Proper time, internal energy and the loss of interferometric visibility

1. Premises and conventions

A composite particle moves along the upward coordinate z in a uniform, static gravitational field with potential Φ = gz. Its centre of mass has the canonical pair z, p with [z, p] = iħ. In its rest frame its internal state evolves under a Hamiltonian H_int with eigenstates |n⟩ and eigenvalues E_n. The ground-state energy is counted in the mass m, so that E_0 = 0. A dot denotes d/dt, and a product written after a slash belongs wholly to the denominator. The premises are the following.

(P1) The proper time τ along a world line is given by the static metric

c²dτ² = (1 + Φ/c²)² c²dt² − dz².   (1)

The coordinate t is thus the proper time of a clock at rest at z = 0.

(P2) The particle is pointlike, H_int commutes with z and p, and the levels do not decay. In the state |n⟩ the particle moves like a structureless one of mass M_n = m + E_n/c², which fixes both its inertia and its weight.

(P3) The ratios |Φ|/c², p²/m²c² and E_n/mc² are small compared with 1. The coupling between the internal state and the centre of mass is kept to order 1/c². The centre-of-mass motion by itself is treated at Newtonian order.

(P4) The two arms of an interferometer are labelled by orthogonal path states |arm 1⟩ and |arm 2⟩ of equal energy, such as two adjacent vertical channels. In arm j the apparatus adds −F_j(t)z to the Hamiltonian, with a force F_j that is independent of position and of the internal state. The beam splitters act on the path label alone.

(P5) The interferometer is closed: the classical trajectories of mass m in the two arms start together at t = 0 and have equal positions and equal momenta at the final time t_e.

2. The Hamiltonian

A structureless particle of mass M has the action −Mc²∫dτ. With the abbreviation N = 1 + Φ/c², equation (1) gives the Lagrangian and the momentum

L = −Mc²√(N² − ż²/c²),   p = ∂L/∂ż = Mż/√(N² − ż²/c²).

The Hamiltonian is H = pż − L = Mc²N²/√(N² − ż²/c²). The expression for p implies M²c⁴ + p²c² = M²c⁴N²/(N² − ż²/c²), which eliminates the velocity:

H = (1 + Φ/c²)√(M²c⁴ + p²c²).   (2)

Expanding the root in powers of 1/c² and multiplying out, we find

H = Mc² + p²/2M + MΦ + (Φp²/2M − p⁴/8M³)/c² + O(c⁻⁴).   (3)

By (P2) this holds in each internal eigenstate with M = M_n. It therefore holds on the whole state space when M is replaced by the operator m + H_int/c², which commutes with z and p. The first three terms become

Mc² = mc² + H_int,
p²/2M = p²/2m − H_int p²/2m²c² + O(c⁻⁴),
MΦ = mΦ + H_int Φ/c².

The fourth term of (3) already carries a factor 1/c², so its dependence on H_int begins at order c⁻⁴. At order 1/c² it is a correction to the centre-of-mass motion by itself, which (P3) drops. Collecting the rest gives

H = H_cm + H_int(1 − p²/2m²c² + Φ/c²),
H_cm = mc² + p²/2m + mΦ.   (4)

No product of z and p occurs in (4), so quantisation requires no choice of ordering.

To identify the factor that multiplies H_int, expand (1) to the same order:

dτ/dt = 1 + Φ/c² − ż²/2c².   (5)

With p = mż this is the bracket in (4). The Heisenberg equation for an internal observable Q reads

dQ/dt = (i/ħ)[H_int, Q](1 − p²/2m²c² + Φ/c²).

The internal dynamics thus advances at the rate of proper time, and this rate is an operator on the centre-of-mass state.

3. Motion in one arm

The Hamiltonian commutes with H_int, so each level can be treated separately. To the order of (4), level n in arm j is governed by

H_j = Mc² + p²/2M + (Mg − F_j)z,   M = M_n.   (6)

We leave M unexpanded until the phases have been found.

Let z_j(t) be the classical solution of Mz̈_j = F_j − Mg with z_j(0) = ż_j(0) = 0, and let p_j = Mż_j. Let χ(y, t) be a normalised solution of the free equation iħ∂χ/∂t = −(ħ²/2M)∂²χ/∂y², whose initial value is the wave packet common to both arms and all levels. We try

ψ_j(z, t) = exp[i(S_j + p_j y)/ħ] χ(y, t),   y = z − z_j(t),   (7)

where S_j(t) is to be determined and S_j(0) = 0. With the common exponential removed, the left side iħ∂ψ_j/∂t of the Schrödinger equation is

(−Ṡ_j − ṗ_j y + p_j ż_j)χ − iħż_j ∂χ/∂y + iħ∂χ/∂t,

and the right side H_jψ_j is

[Mc² + p_j²/2M + (Mg − F_j)(y + z_j)]χ − iħ(p_j/M)∂χ/∂y − (ħ²/2M)∂²χ/∂y².

The last terms of the two sides agree by the free equation. The terms in ∂χ/∂y agree because p_j = Mż_j, and those in yχ agree by the classical equation of motion. The remaining terms fix Ṡ_j, and integration gives

S_j = ∫(−Mc² + Mż_j²/2 − Mgz_j + F_j z_j)dt = −Mc²τ_j + ∫F_j z_j dt.   (8)

Here τ_j is the proper time (5) accumulated along z_j. Equations (7) and (8) solve the Schrödinger equation of (6) for an initial packet of any shape.

4. The phase difference between the arms

Since the forces are the same for all levels while the masses differ, the trajectories depend on the level. To display this dependence, define w_j(t) by ẅ_j = F_j with w_j(0) = ẇ_j(0) = 0. The function w_j does not contain M, and

z_j = −gt²/2 + w_j/M.   (9)

For any quantity with an arm label, Δ denotes its value in arm 1 minus its value in arm 2. From here on, time integrals run from 0 to t_e. Premise (P5) takes the form

Δw(t_e) = 0,   Δẇ(t_e) = 0.   (10)

These conditions are independent of M, so an interferometer that closes for the ground state closes for every level. At t_e the two functions (7) then have the same z_j, p_j and χ, and hence ψ_1 = exp(iΔS/ħ)ψ_2.

We evaluate the two parts of (8) in turn. From (9), Δz = Δw/M and Δ(ż²) = −2gtΔẇ/M + Δ(ẇ²)/M². Equation (5) gives

c²Δτ(M) = ∫[gΔz − Δ(ż²)/2]dt = (g/M)∫(Δw + tΔẇ)dt − (1/2M²)∫Δ(ẇ²)dt.

The first integrand on the right is the derivative of tΔw, which vanishes at both ends. Therefore

c²Δτ(M) = B/M²,   B = −(1/2)∫Δ(ẇ²)dt.   (11)

The force term in (8) contributes

∫Δ(Fz)dt = −(g/2)∫t²Δẅ dt + (1/M)∫Δ(wẅ)dt.

Two integrations by parts turn the first term into A = −g∫Δw dt. One integration by parts turns the second into −(1/M)∫Δ(ẇ²)dt = 2B/M. All boundary terms vanish by (10) and the initial conditions. Adding the contribution −Mc²Δτ(M) = −B/M, we obtain

ΔS(M) = A + B/M,   (12)

where A and B are independent of M.

Let Δτ without an argument denote the proper-time difference of the ground-state trajectories, so that B = m²c²Δτ. Since 1/M_n − 1/m = −E_n/mM_n c², equation (12) gives

ΔS(M_n) − ΔS(m) = −E_n Δτ/(1 + E_n/mc²).   (13)

To the order of (4) the denominator is 1. The phase of arm 1 relative to arm 2 in level n is then

φ_n = φ_0 − E_n Δτ/ħ,   φ_0 = ΔS(m)/ħ.   (14)

5. Visibility

Prepare the internal state |κ⟩ = Σ b_n|n⟩, with populations q_n = |b_n|² that sum to 1. The first beam splitter produces the path state (|arm 1⟩ + |arm 2⟩)/√2. At t_e the total state is

(|Ψ_1⟩|arm 1⟩ + |Ψ_2⟩|arm 2⟩)/√2,

where |Ψ_j⟩ is the sum over n of b_n|n⟩ times the packet (7) for mass M_n. The internal states are orthogonal, so packets of different levels do not contribute to the overlap, and

⟨Ψ_2|Ψ_1⟩ = Σ q_n exp(iφ_n).

The second beam splitter and the detectors project the path state onto (|arm 1⟩ ± exp(iθ)|arm 2⟩)/√2, where θ is an adjustable phase. Position and internal state are left unobserved. The probability of each output is the squared norm of (|Ψ_1⟩ ± exp(−iθ)|Ψ_2⟩)/2, which by (14) is

P_± = (1/2)[1 ± Re(exp[i(θ + φ_0)] Σ q_n exp(−iE_n Δτ/ħ))].   (15)

The visibility is defined as V = (P_max − P_min)/(P_max + P_min) for one output as θ is scanned. It equals the modulus of the sum in (15):

V = |Σ q_n exp(−iE_n Δτ/ħ)| = |⟨κ|exp(−iH_int Δτ/ħ)|κ⟩|.   (16)

With |κ(τ)⟩ = exp(−iH_int τ/ħ)|κ⟩, this is V = |⟨κ(τ_2)|κ(τ_1)⟩|, the overlap of the clock states after the two proper times. The fringes vanish when these states are orthogonal, that is, when a reading of the clock could identify the arm with certainty.

For a two-level clock, write ΔE = E_1 − E_0 for the level spacing and δ = ΔE Δτ/ħ. With populations 1 − q and q,

V² = |1 − q + q exp(−iδ)|² = 1 − 4q(1 − q) sin²(δ/2).   (17)

At given δ the visibility is lowest for the equal superposition q = 1/2, for which

V = |cos(ΔE Δτ/2ħ)|.   (18)

Equations (15) and (16) have two further consequences. A particle in a single level has V = 1, so sorting the detections by internal energy restores full contrast in each subset. An incoherent mixture of levels with the populations q_n averages the single-level probabilities with these weights and reproduces (15). The visibility therefore does not distinguish the superposition from the mixture.

6. The proper-time difference in a fountain

Let z_av and F_av be the means of the ground-state positions and of the forces over the two arms. Then Δ(ż²)/2 = ż_av Δż. Integrating this term by parts, with Δz = 0 at both ends, gives

c²Δτ = ∫(g + z̈_av)Δz dt = (1/m)∫F_av Δz dt.   (19)

A difference in height is thus not sufficient to produce a difference in proper time. If the arms are separated and rejoined by equal and opposite kicks about a freely falling midpoint, then F_av = 0 while they are apart. The velocity term of (5) cancels the potential term, and Δτ = 0.

We therefore take a fountain in which the particle is supported for part of the time. For a height h, the launch speed is v_0 = √(2gh) and the rise time is t_f = v_0/g. The launch impulse mv_0 is taken to be instantaneous.

Arm 1 is launched just after t = 0, rises freely, and comes to rest at z = h at the time t_f. It is then held there by the force F_1 = mg for a time T.

Arm 2 is first held at z = 0 by the force F_2 = mg for the time T. It is then launched with the same impulse and rises freely.

At t_e = T + t_f both arms are at rest at z = h, so (P5) is satisfied. The two flights are the same world line shifted in t, and in the static metric (1) they take equal proper times. The holds take the proper times (1 + gh/c²)T in arm 1 and T in arm 2. Hence

Δτ = ghT/c².   (20)

The ground-state actions (8) of the two arms are equal. The flights contribute equally, the impulses act at z = 0, and during each hold F_j z_j cancels −mgz_j. Thus φ_0 = 0, and for the equal superposition (15) becomes

P_± = (1/2)[1 ± cos(δ/2) cos(θ − δ/2)],   δ = ΔE ghT/ħc².

The visibility and the hold time T_0 at which it first vanishes are

V = |cos(ΔE ghT/2ħc²)|,   T_0 = πħc²/(ΔE gh).   (21)

The mass m has dropped out. These results hold under (P1) to (P5) for the sequence of forces just specified.

7. The Bargmann loop

Now set g = 0 and F_j = 0. In Galilean quantum mechanics a translation by a is represented by X(a) = exp(−iap/ħ), and a boost by the velocity u at t = 0 by G(u) = exp(iuMz/ħ). We take a and u positive. Translations and boosts commute in the Galilei group, so the loop consisting of a translation, a boost, the inverse translation and the inverse boost is the identity of that group. On states, however, X(−a)zX(a) = z + a gives

G(−u)X(−a)G(u)X(a) = exp(−iuMz/ħ) exp[iuM(z + a)/ħ] = exp(iMua/ħ).   (22)

The angle Mua/ħ is the Bargmann phase. In a superposition of two masses it changes the relative phase. If the loop is required to leave every physical state unchanged, such superpositions are excluded, which is Bargmann's superselection rule. With M = m + H_int/c², the rule would exclude the clock state of Section 5.

We therefore evaluate the same loop in the Poincaré group. With H = √(M²c⁴ + p²c²), the boost generator K obeys

[K, p] = iħH/c²,   [K, H] = iħp,   [H, p] = 0.

A boost is Λ(u) = exp(icηK/ħ), where tanh η = u/c. By these commutators, the transformed operators p(η) = Λ(−u)pΛ(u) and H(η) = Λ(−u)HΛ(u) satisfy dp(η)/dη = H(η)/c and dH(η)/dη = cp(η). The solution is

p(η) = p cosh η + (H/c) sinh η = γ(p + uH/c²),   γ = 1/√(1 − u²/c²).

It follows that Λ(−u)X(−a)Λ(u) = exp[iaγ(p + uH/c²)/ħ]. Multiplying on the right by X(a), and using [H, p] = 0, we find

Λ(−u)X(−a)Λ(u)X(a) = exp[i(γ − 1)ap/ħ] exp(iHΔτ_B/ħ),   Δτ_B = γua/c².   (23)

This loop is a displacement in space by −(γ − 1)a together with a delay by Δτ_B. For a particle at rest the first factor is 1 and H = mc² + H_int. The second factor then undoes the evolution through the proper time Δτ_B, so the transformed state lags behind the original by that amount. As c → ∞ at fixed m, u and a, the lag tends to zero but its product with the rest energy does not:

lim mc²Δτ_B/ħ = mua/ħ.   (24)

The Bargmann phase is therefore the limit of the rest energy times a proper-time difference, divided by ħ. The same limit follows from a world line. A clock that travels a distance a and returns, both at speed u, lags behind a clock at rest by (2a/u)(1 − 1/γ) = ua/c² + O(c⁻⁴). Its free action −mc²τ exceeds that of the resting clock by an amount that tends to mua.

The internal part of (23) is exp(iH_int Δτ_B/ħ). With the original state as arm 1 and the transformed state as arm 2, it gives the level-dependent phase −E_n Δτ_B/ħ, as in (14). At order 1/c², where internal energy enters the mass, the loop is no longer the identity, and the premise of the superselection rule is not met. The relative phase between the masses in (22) is the phase that the clock accumulates during the lag.

8. Numerical illustration

Consider a model of an ytterbium clock atom with mass m = 174 amu and two stable levels. Their spacing is fixed by an assumed transition wavelength λ = 580 nm, and the field has the assumed strength g = 9.8 m/s². The numbers below are those of this model. The atom is prepared in the equal superposition and follows the sequence of Section 6, with a fountain height h = 10 m and a hold time T = 0.5 s.

The level spacing is ΔE = 2πħc/λ = 2.14 eV. The launch speed is v_0 = 14 m/s and the rise time is t_f = 1.43 s. The small parameters of (P3) are

gh/c² = v_0²/2c² = 1.09 × 10⁻¹⁵,   ΔE/mc² = 1.32 × 10⁻¹¹.

Equation (20) gives Δτ = 5.45 × 10⁻¹⁶ s, to be compared with the clock period 2πħ/ΔE = 1.93 × 10⁻¹⁵ s. The rest-energy phase is mc²Δτ/ħ = mghT/ħ = 1.34 × 10¹¹ rad. The clock phase is the fraction ΔE/mc² of it, δ = 1.77 rad. By (18),

V = |cos(δ/2)| = 0.633,

so that each output probability oscillates between 0.183 and 0.817 as θ is scanned.

By (21) the fringes vanish at the hold time

T_0 = λc/2gh = 0.887 s.

At this hold time the proper times of the two arms differ by half a clock period, 9.67 × 10⁻¹⁶ s, and the two clock states are orthogonal. At 2T_0 = 1.77 s they differ by a whole period, the clock states coincide, and the visibility returns to 1.

How does the visibility depend on the hold time, and how much of its loss remains if the levels are unequally populated? The figure shows V from (17) against T at fixed h = 10 m and λ = 580 nm, for the upper-level populations q = 1/2, 1/4 and 1/10. All three curves reach their minimum |1 − 2q| at T_0 = 0.887 s and return to 1 at 2T_0, but only for the equal superposition do the fringes vanish completely.

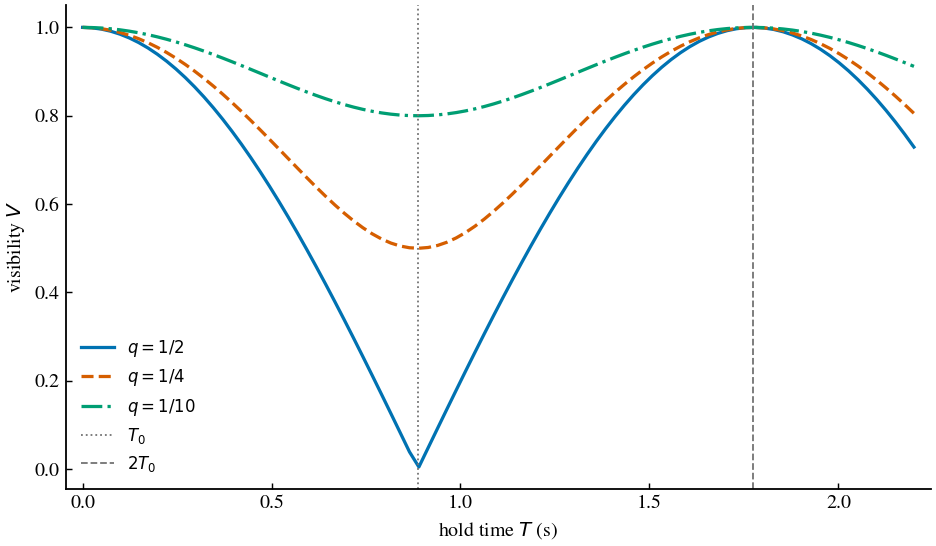

